\section*{How the peak voltage of a walking technician responds to change}

A technician walks on an epoxy floor. The resistance from body to ground, shoes included, is $R=1\,\mathrm{G}\Omega$. How does the peak body voltage respond to a change in the charge per step, the pace, the capacitance or the resistance? At each prompt, make your prediction before reading on.

\subsection*{The model}

The body is a constant capacitance $C$ that discharges through the ohmic resistance $R$ alone. It starts uncharged, and steps at equal intervals $T$ each add the same charge $q>0$ instantaneously. Voltages are measured from ground. We assume $C=200\,\mathrm{pF}$, $q=20\,\mathrm{nC}$ and $T=0.5\,\mathrm{s}$, so the numerical results belong to this model.

\textbf{Predict.} Does the voltage grow without limit?

Between steps $C\,dV/dt=-V/R$, so one interval multiplies the voltage by $e^{-x}$, where $x=T/(RC)$. The next step adds $q/C$. The voltage just after step $n$ therefore obeys $V_{n+1}=e^{-x}V_n+q/C$ with $V_1=q/C$, which gives
\begin{equation}
V_n=\frac{q}{C}\sum_{k=0}^{n-1}e^{-kx}=\frac{q}{C}\,\frac{1-e^{-nx}}{1-e^{-x}}.
\end{equation}
The peaks rise toward the finite periodic value
\begin{equation}\label{eq:peak}
V_p=\frac{q/C}{1-e^{-T/(RC)}}.
\end{equation}

\textbf{Predict.} Does the time average $\bar V$ of the periodic state depend on $C$?

The charge leaking away per interval, $\bar V T/R$, must equal $q$. Hence $\bar V=qR/T$, independent of $C$. This mean lies between the peak and the trough $V_p-q/C$, and the trough is positive, so
\begin{equation}\label{eq:bounds}
\max\left(\frac{q}{C},\frac{qR}{T}\right)<V_p<\frac{q}{C}+\frac{qR}{T}.
\end{equation}
For $RC\ll T$ the peak tends to the single jump $q/C$. For $RC\gg T$, expansion of Eq.~\eqref{eq:peak} in $x$ gives
\begin{equation}\label{eq:series}
V_p=\frac{qR}{T}\left(1+\frac{x}{2}+\frac{x^2}{12}+\dots\right)\approx\frac{qR}{T}+\frac{q}{2C},
\end{equation}
so the ratio of $V_p$ to $qR/T$ tends to one.

Our technician has $RC=0.200\,\mathrm{s}$ and $x=2.50$. The jump is 100.0~V, the mean is 40.0~V, and $V_p=108.9\,\mathrm{V}$. Most of the peak thus comes from the latest step.

\subsection*{Signs and sensitivities}

\textbf{Predict.} Which matters more here, a small percentage change in $R$ or the same change in $C$?

Logarithmic differentiation of Eq.~\eqref{eq:peak} gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln V_p}{\partial\ln R}=s,\qquad
\frac{\partial\ln V_p}{\partial\ln T}=-s,\qquad
\frac{\partial\ln V_p}{\partial\ln C}=s-1,\qquad
s=\frac{x}{e^x-1}.
\end{equation}
Since $1/s=1+x/2+x^2/6+\dots$ has positive terms, $s$ lies between 0 and 1 and grows as $x$ falls. The peak therefore rises with $R$ and falls with $T$ and $C$. Here $s=0.224$ and $1-s=0.776$, so the capacitance matters more.

\subsection*{Six changes}

Changes 1 to 5 each start from the original values. In every case the other parameters stay fixed and we compare periodic states.

\textbf{1. The charge per step doubles. Predict the peak.}

The decay factor does not contain $q$, so every term of the sum doubles. Equation~\eqref{eq:peak} gives 217.9~V.

\textbf{2. The technician steps twice as often. Does the peak double too?}

A smaller fraction of the stored charge leaks between steps, so the peak rises, but the jump is unchanged. Holding $s$ fixed in Eq.~\eqref{eq:sens} predicts a factor $2^s=1.17$. Because $s$ grows as $T$ falls but stays below one, the factor must lie between this estimate and 2. Halving $x$ in Eq.~\eqref{eq:peak} gives the new peak $V_p'$:
\begin{equation}\label{eq:half}
\frac{V_p'}{V_p}=\frac{1-e^{-x}}{1-e^{-x/2}}=1+e^{-x/2}=1.29,
\end{equation}
or 140.2~V. Doubling $R$ halves $x$ as well and has the same effect.

\textbf{3. The capacitance doubles. Does the peak halve?}

The jump halves, but the slower decay preserves more of the earlier charge. The same reasoning puts the factor between $2^{s-1}=0.584$ and 1. The calculation combines the halved jump with Eq.~\eqref{eq:half}:
\begin{equation}
\frac{V_p'}{V_p}=\frac{1+e^{-x/2}}{2}=0.643.
\end{equation}
The peak falls by 35.7\%, to 70.1~V.

\textbf{4. The resistance falls tenfold. How much can the peak fall?}

By Eq.~\eqref{eq:bounds} the peak stays above $q/C$, so the fractional drop is less than $1-q/(CV_p)=e^{-x}$, or 8.21\%. Equation~\eqref{eq:peak} gives 100.0~V, equal to the jump to the figures shown. The mean falls tenfold, to 4.0~V, but leakage cannot reduce an instantaneous jump.

\textbf{5. The resistance rises tenfold. Bracket the new peak.}

Now $x=0.250$, so charge accumulates over several steps. Equation~\eqref{eq:bounds} places the peak between 400.0~V and 500.0~V, and the two-term form of Eq.~\eqref{eq:series} predicts 450.0~V. Equation~\eqref{eq:peak} gives 452.1~V, which is 4.15 times the original peak. The factor is below ten because $s<1$ throughout the change.

The plot below shows $V_p$ against $R$ on logarithmic axes, together with the bounds of Eq.~\eqref{eq:bounds}, for fixed $C=200\,\mathrm{pF}$, $q=20\,\mathrm{nC}$ and $T=0.5\,\mathrm{s}$. The peak levels off at the jump $q/C$ for small $R$ and approaches the mean $qR/T$ for large $R$; these two lower bounds cross where $RC=T$, at $R=2.5\,\mathrm{G}\Omega$. Our technician starts near the end of the flat part, so a tenfold fall in $R$ barely lowers the peak, while a tenfold rise carries it well up the slope.

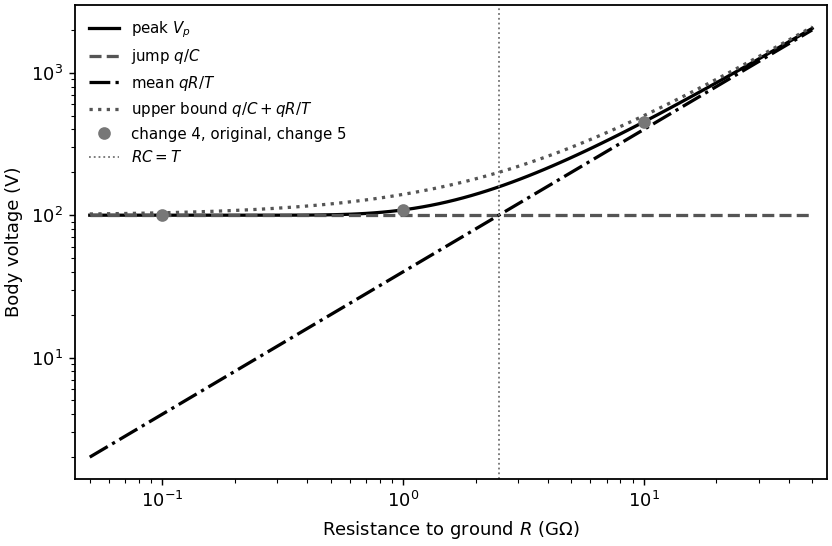

\textbf{6. At this tenfold resistance the capacitance doubles. Is the fractional drop as large as in change 3?}

In Eq.~\eqref{eq:series} the leading term $qR/T$ is unaffected and the term $q/(2C)$ halves. We predict a drop of about $q/(4C)=25.0\,\mathrm{V}$, with $C$ the original capacitance. Equation~\eqref{eq:peak} gives a peak of 425.5~V, a drop of 26.6~V or 5.88\%. The fractional drop is smaller than the 35.7\% of change 3 because most of this peak is the mean $qR/T$, which charge balance fixes independently of $C$.